# Composition of a phosphosilicate glass from the reduced fraction and the oxygen supply

## 1. Conventions and premises

Amounts are numbers per unit wafer area, and fluxes are amounts per unit time. The glass is counted in formula units of $\mathrm{P_2O_5}$ and $\mathrm{SiO_2}$, whatever the bonding between them; one $\mathrm{P_4O_{10}}$ counts as two $\mathrm{P_2O_5}$. Let $N_1$ be the amount of $\mathrm{P_2O_5}$ in the glass and $N_2$ that of $\mathrm{SiO_2}$. The mean mole fraction of $\mathrm{P_2O_5}$ is defined as

$$\bar x=\frac{N_1}{N_1+N_2}. \tag{1}$$

The dose $Q$ is the amount of phosphorus atoms delivered to the silicon.

1. The wafer is planar and laterally uniform. At $t=0$ it is bare, and $N_1=N_2=Q=0$.
2. The glass consists of the two oxides and nothing else. Both are neither lost from the edges nor dissolved in the silicon, and $\mathrm{SiO_2}$ does not evaporate.
3. $\mathrm{P_2O_5}$ enters the glass from the gas at a net flux $F>0$, that is, arrival less re-evaporation.
4. Silicon reduces $\mathrm{P_2O_5}$ at the rate $aF$, with $0\le a\le1$. The products are $\mathrm{SiO_2}$, which joins the glass, and elemental phosphorus, which enters the silicon and stays there.
5. Separately, $\mathrm{O_2}$ oxidises silicon and forms $\mathrm{SiO_2}$ at the molecular flux $G\ge0$. This oxide also joins the glass.
6. $F$, $a$ and $G$ are independent parameters, constant in time.

Section 8 relaxes the constancy in premise 6 and the bare start in premise 1.

## 2. The three reactions

**Source.** Write the formation of one $\mathrm{P_2O_5}$ from $k$ molecules of $\mathrm{POCl_3}$ and $m$ of $\mathrm{O_2}$, with release of $n$ molecules of $\mathrm{Cl_2}$. Conservation of P, O and Cl requires $k=2$, $k+2m=5$ and $3k=2n$. Hence $m=3/2$ and $n=3$, or in whole numbers

$$4\,\mathrm{POCl_3}+3\,\mathrm{O_2}\to2\,\mathrm{P_2O_5}+6\,\mathrm{Cl_2}. \tag{2}$$

"Abundant oxygen" means here that reaction (2) goes to completion and leaves enough $\mathrm{O_2}$ to sustain $G$. The chlorine is taken to leave with the gas without reacting with the wafer. Oxygen bound by reaction (2) is counted in $F$ and not in $G$.

**Reduction.** Let one $\mathrm{P_2O_5}$ react with $s$ silicon atoms to give $p$ phosphorus atoms and $q$ units of $\mathrm{SiO_2}$. Conservation of P, O and Si requires $p=2$, $2q=5$ and $s=q$. Hence $q=s=5/2$, or

$$2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\to4\,\mathrm{P}+5\,\mathrm{SiO_2}. \tag{3}$$

Each reduced $\mathrm{P_2O_5}$ removes one unit from the glass and returns $5/2$ units. The net gain is $3/2$ units.

**Oxidation.**

$$\mathrm{Si}+\mathrm{O_2}\to\mathrm{SiO_2}. \tag{4}$$

One $\mathrm{O_2}$ gives one $\mathrm{SiO_2}$, so $G$ is also the flux of $\mathrm{O_2}$ consumed by silicon.

## 3. Balances and result

$\mathrm{P_2O_5}$ is supplied at $F$ (premise 3) and removed at $aF$ (premise 4):

$$\frac{dN_1}{dt}=(1-a)F. \tag{5}$$

$\mathrm{SiO_2}$ has two sources, reactions (3) and (4), and no sink (premise 2):

$$\frac{dN_2}{dt}=\tfrac52aF+G. \tag{6}$$

Each reduced $\mathrm{P_2O_5}$ gives two phosphorus atoms to the silicon:

$$\frac{dQ}{dt}=2aF. \tag{7}$$

The right-hand sides are constant (premise 6) and the initial values are zero (premise 1). Integration gives

$$N_1=(1-a)Ft,\qquad N_2=\left(\tfrac52aF+G\right)t,\qquad Q=2aFt. \tag{8}$$

Add (5) and (6). Since $1-a+\tfrac52a=1+\tfrac32a$, the glass gains formula units at the rate

$$R=\frac{d(N_1+N_2)}{dt}=\left(1+\tfrac32a\right)F+G. \tag{9}$$

$R$ is positive because $F>0$. Insert $N_1$ and $N_1+N_2=Rt$ in (1). For $t>0$ the time cancels:

$$\boxed{\;\bar x=\frac{(1-a)F}{\left(1+\tfrac32a\right)F+G}\;} \tag{10}$$

Under premises 1–6 the glass therefore grows linearly in time at constant mean composition.

## 4. Check by conservation of atoms

The same amounts follow from the elements, without the rate equations (5) and (6).

- Phosphorus enters at $2F$ and ends in the glass or in the silicon: $2N_1+Q=2Ft$.
- Oxygen enters at $5F+2G$ and stays in the glass: $5N_1+2N_2=(5F+2G)t$.
- The fraction $a$ of the phosphorus reaches the silicon: $Q=2aFt$.

The first and third relations give $N_1=(1-a)Ft$. The second then gives

$$2N_2=(5F+2G)t-5(1-a)Ft=(5aF+2G)t,$$

in agreement with (8). The oxygen content of the glass is independent of $a$, because reaction (3) transfers oxygen from phosphorus to silicon within the glass.

All silicon in the glass comes from the wafer, so the amount of silicon consumed equals $N_2$.

## 5. What the mean averages

Let $z$ be the height above the interface and $d$ the glass thickness. Let $n_1(z)$ and $n_2(z)$ be the number densities of the two units, with sum $n_{\rm g}(z)$. The local mole fraction is $x(z)=n_1/n_{\rm g}$. Since $N_1=\int_0^d n_1\,dz$ and $N_1+N_2=\int_0^d n_{\rm g}\,dz$, definition (1) reads

$$\bar x=\frac{\int_0^d x\,n_{\rm g}\,dz}{\int_0^d n_{\rm g}\,dz}. \tag{11}$$

The mean is thus weighted by the number of formula units. For uniform $n_{\rm g}$ it equals the plain average over thickness. Transport inside the glass redistributes the units without changing $N_1$ or $N_2$. At given $F$, $a$ and $G$, equation (10) consequently needs no premise about mixing.

The mean does not fix the profile. Suppose a fraction $b$ of the $\mathrm{SiO_2}$ forms a pure layer next to the silicon, with the rest of the glass uniform above it. The upper layer has

$$x_{\rm top}=\frac{N_1}{N_1+(1-b)N_2}=\frac{\bar x}{1-b(1-\bar x)}\ge\bar x,$$

while $x=0$ at the interface. Every $b$ between 0 and 1 gives the same $\bar x$.

## 6. Dependence on reduction and oxygen supply

Define the supply ratio $g=G/F$. Division of the numerator and denominator of (10) by $F$ gives

$$\bar x=\frac{1-a}{1+\tfrac32a+g}. \tag{12}$$

Scaling $F$ and $G$ by a common factor at fixed $a$ changes the growth rate and leaves the composition unchanged.

**Slopes.** The quotient rule gives

$$\left(\frac{\partial\bar x}{\partial a}\right)_g=-\frac{\tfrac52+g}{\left(1+\tfrac32a+g\right)^2},\qquad
\left(\frac{\partial\bar x}{\partial g}\right)_a=-\frac{1-a}{\left(1+\tfrac32a+g\right)^2}. \tag{13}$$

The first is negative throughout, and the second is negative for $a<1$. Reduction lowers $\bar x$ by removing $\mathrm{P_2O_5}$ and by adding $\mathrm{SiO_2}$. Oxygen lowers it by adding $\mathrm{SiO_2}$.

**Limiting cases.**

- No reduction, $a=0$: $\bar x=1/(1+g)$, the dilution of the incoming oxide by reaction (4).
- No separate oxidation, $g=0$: $\bar x=(1-a)/(1+\tfrac32a)$, with all the $\mathrm{SiO_2}$ made by reaction (3).
- Complete reduction, $a=1$: $\bar x=0$, and the glass is pure $\mathrm{SiO_2}$.

By (13), each of the first two expressions is an upper bound on $\bar x$.

**Origin of the silica.** By (8), the share of the $\mathrm{SiO_2}$ made by reduction is

$$\sigma=\frac{\tfrac52a}{\tfrac52a+g}, \tag{14}$$

provided $a$ and $g$ are not both zero. Oxidation by $\mathrm{O_2}$ is the larger source when $g>\tfrac52a$.

**Large supply ratio.** As $g\to\infty$ at fixed $a$, $g\bar x\to1-a$. For $a<1$ the asymptotic form and its relative error are

$$x_\infty=\frac{1-a}{g},\qquad \frac{x_\infty-\bar x}{\bar x}=\frac{1+\tfrac32a}{g}. \tag{15}$$

The form $x_\infty$ overestimates $\bar x$, and its relative error is small when $g\gg1+\tfrac32a$. This is a condition on the fluxes at the wafer, additional to the completion of reaction (2).

The mean mole fraction $\bar x$ from (12) is plotted against $g$ on logarithmic axes for $a=0$, $a$ = 0.1 and $a=\tfrac12$, with the asymptote $x_\infty$ for the middle value. At small $g$ each curve levels off at a value set by reduction alone, and at large $g$ it falls as $1/g$. The vertical line marks $g$ = 5.0, assumed together with $a$ = 0.1 in Section 9, where the asymptote is still too high by 23 %.

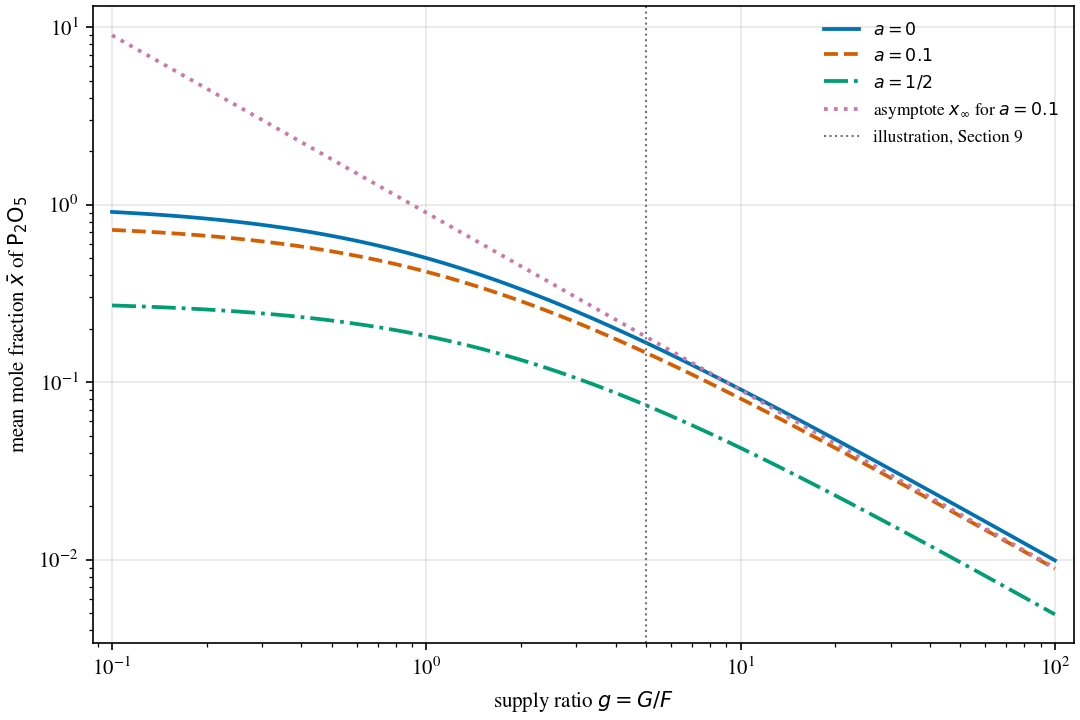

**Inversion.** Clear the denominator of (12) and collect the terms in $a$:

$$a\left(1+\tfrac32\bar x\right)=1-(1+g)\bar x.$$

Solving for $a$, or for $g$ when $\bar x>0$, gives

$$a=\frac{1-(1+g)\bar x}{1+\tfrac32\bar x},\qquad g=\frac{1-a}{\bar x}-1-\tfrac32a. \tag{16}$$

The first form yields the reduced fraction from a known composition and supply ratio. The second yields the supply ratio for a target composition. It is non-negative when the target does not exceed $(1-a)/(1+\tfrac32a)$.

Differentiate the first form at fixed $g$. For $a>0$ the relative sensitivity of the inferred reduced fraction is

$$S=\left|\frac{\bar x}{a}\frac{\partial a}{\partial\bar x}\right|=\frac{\bar x\left(\tfrac52+g\right)}{a\left(1+\tfrac32\bar x\right)^2}. \tag{17}$$

## 7. Other measures of the glass

**Cation fraction.** Each $\mathrm{P_2O_5}$ holds two phosphorus atoms and each $\mathrm{SiO_2}$ one silicon atom. The fraction of phosphorus among the P and Si atoms of the glass is

$$y=\frac{2N_1}{2N_1+N_2}=\frac{2\bar x}{1+\bar x}=\frac{2(1-a)}{2+\tfrac12a+g}. \tag{18}$$

**Mass fraction.** The formula masses are $M_1=2m_{\rm P}+5m_{\rm O}$ and $M_2=m_{\rm Si}+2m_{\rm O}$. The mass fraction of $\mathrm{P_2O_5}$ is

$$w=\frac{M_1N_1}{M_1N_1+M_2N_2}=\frac{M_1\bar x}{M_1\bar x+M_2(1-\bar x)}. \tag{19}$$

**Thickness.** Add the premise that the two units occupy fixed, additive volumes $v_1$ and $v_2$. Let $v_{\rm Si}$ be the volume per atom of the wafer. The glass thickness $d$ and the thickness $\ell$ of original silicon consumed are

$$d=v_1N_1+v_2N_2,\qquad \ell=v_{\rm Si}N_2. \tag{20}$$

By (8) and (20), raising $G$ at fixed $F$, $a$ and $t$ thickens the glass and consumes more silicon, while the dose $Q$ stays the same.

## 8. Varying supply and initial oxide

**Varying supply.** Equations (5)–(7) are instantaneous balances, so they hold when $F$, $a$ and $G$ depend on time. For integrable fluxes define

$$\Phi=\int_0^tF\,dt',\qquad \Gamma=\int_0^tG\,dt',\qquad \bar a=\frac1\Phi\int_0^taF\,dt'.$$

Integration gives $N_1=(1-\bar a)\Phi$ and $N_2=\tfrac52\bar a\Phi+\Gamma$. Therefore

$$\bar x=\frac{(1-\bar a)\Phi}{\left(1+\tfrac32\bar a\right)\Phi+\Gamma}. \tag{21}$$

Equation (10) keeps its form, with integrated fluxes and the flux-weighted reduced fraction.

Evaluated with instantaneous values, (10) gives $x_{\rm inc}=(1-a)F/R$, the composition of the net increment of glass. Since $dN_1=x_{\rm inc}R\,dt$,

$$\bar x=\frac{\int_0^t x_{\rm inc}R\,dt'}{\int_0^tR\,dt'}.$$

The increments are weighted by the growth rate. If $a$ is constant and $F$ and $G$ share one time factor, such as $t^{-1/2}$, then $x_{\rm inc}$ is constant and (12) holds at every $t>0$.

**Initial oxide.** Return to constant fluxes, and let the wafer start with an amount $N_0$ of $\mathrm{SiO_2}$ that is counted as part of the glass. This adds $N_0$ to $N_2$ and leaves $N_1$ unchanged:

$$\bar x(t)=\frac{(1-a)Ft}{Rt+N_0}=\frac{(1-a)F}{R}\,\frac{t}{t+t_0},\qquad t_0=\frac{N_0}{R}. \tag{22}$$

For $a<1$ the mean rises from zero towards the value (10) and reaches half of it at $t=t_0$.

## 9. Illustration: POCl₃ predeposition with abundant oxygen

Take a model predeposition of 1200 s on a bare wafer, under premises 1–6. The following parameters are assumed, and the results are those of the model:

- net $\mathrm{P_2O_5}$ flux $F$ = 1.0 × 10¹³ cm⁻² s⁻¹;
- oxidation flux $G$ = 5.0 × 10¹³ cm⁻² s⁻¹;
- reduced fraction $a$ = 0.1;
- volumes $v_1$ = 0.1 nm³, $v_2$ = 0.045 nm³ and $v_{\rm Si}$ = 0.02 nm³.

The atomic masses are given as 30.974 amu for P, 28.085 amu for Si and 15.999 amu for O.

The supply ratio is $g$ = 5.0. Per $\mathrm{P_2O_5}$ entering, the glass keeps 0.90 units of $\mathrm{P_2O_5}$. It gains 0.25 units of $\mathrm{SiO_2}$ from reduction and 5.0 from oxidation, for a total of 6.15 formula units. Equation (12) gives

**$\bar x$ = 0.146, or 14.6 mol % $\mathrm{P_2O_5}$.**

| Quantity | Equation | Value |
|---|---|---|
| $\mathrm{P_2O_5}$ in the glass, $N_1$ | (8) | 1.08 × 10¹⁶ cm⁻² |
| $\mathrm{SiO_2}$ in the glass, $N_2$ | (8) | 6.30 × 10¹⁶ cm⁻² |
| Phosphorus dose, $Q$ | (8) | 2.40 × 10¹⁵ cm⁻² |
| Share of $\mathrm{SiO_2}$ from reduction, $\sigma$ | (14) | 4.76 % |
| Cation fraction, $y$ | (18) | 25.5 % |
| Mass fraction, $w$ | (19) | 28.8 % |
| Glass thickness, $d$ | (20) | 39.1 nm |
| Silicon consumed, $\ell$ | (20) | 12.6 nm |

Without reduction the mole fraction would be 0.167, and without separate oxidation it would be 0.783. Removing the oxidation thus changes the composition more than removing the reduction does. The asymptotic form (15) gives 0.180, which is too high by 23 %.

By (17), $S$ = 7.38: to first order, a relative error of 1 % in $\bar x$ produces a relative error of 7.38 % in the reduced fraction inferred from it.

To lower the mean mole fraction to a target of 0.1 at the same $F$ and $a$, equation (16) requires $g$ = 7.85, that is, $G$ = 7.85 × 10¹³ cm⁻² s⁻¹. The glass is then 54.5 nm thick, and the dose remains 2.40 × 10¹⁵ cm⁻².